A thin normal layer on lead has two measurable energies. With the lead normal, electrons escape into it and broaden each layer level to a full width $2\Gamma$. With the lead superconducting, the same tunnelling opens a minigap in the layer. A model with one uniform $\Gamma$ and no back-action on the lead connects them.

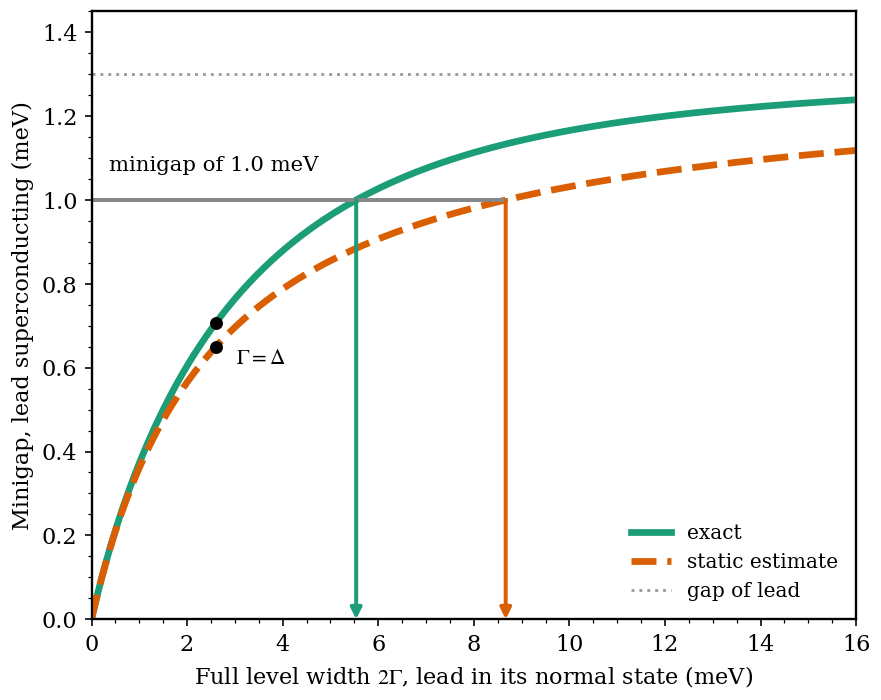

The horizontal axis shows the width, from 0 to 16 meV; the vertical axis shows the minigap. Two curves leave the origin together, rise steeply, then flatten below a dotted line at 1.3 meV, the gap $\Delta$ of lead. The solid teal curve, the model's exact result, runs above the dashed orange static estimate. Black dots mark $\Gamma=\Delta$. A grey line at a minigap of 1.0 meV meets the curves in turn; arrows drop from there to widths of about 5.5 meV (teal) and 8.7 meV (orange). On its way down, the teal arrow crosses the orange curve near 0.88 meV.

The static estimate replaces $\sqrt{\Delta^2-E^2}$ by $\Delta$ in the lead's response at the minigap $E$. Along the teal arrow, this costs only 0.12 meV, about 12% of the minigap. Along the grey line, the shallow orange curve needs another 3.1 meV to regain that height, so the width inferred from the minigap is nearly 60% too large.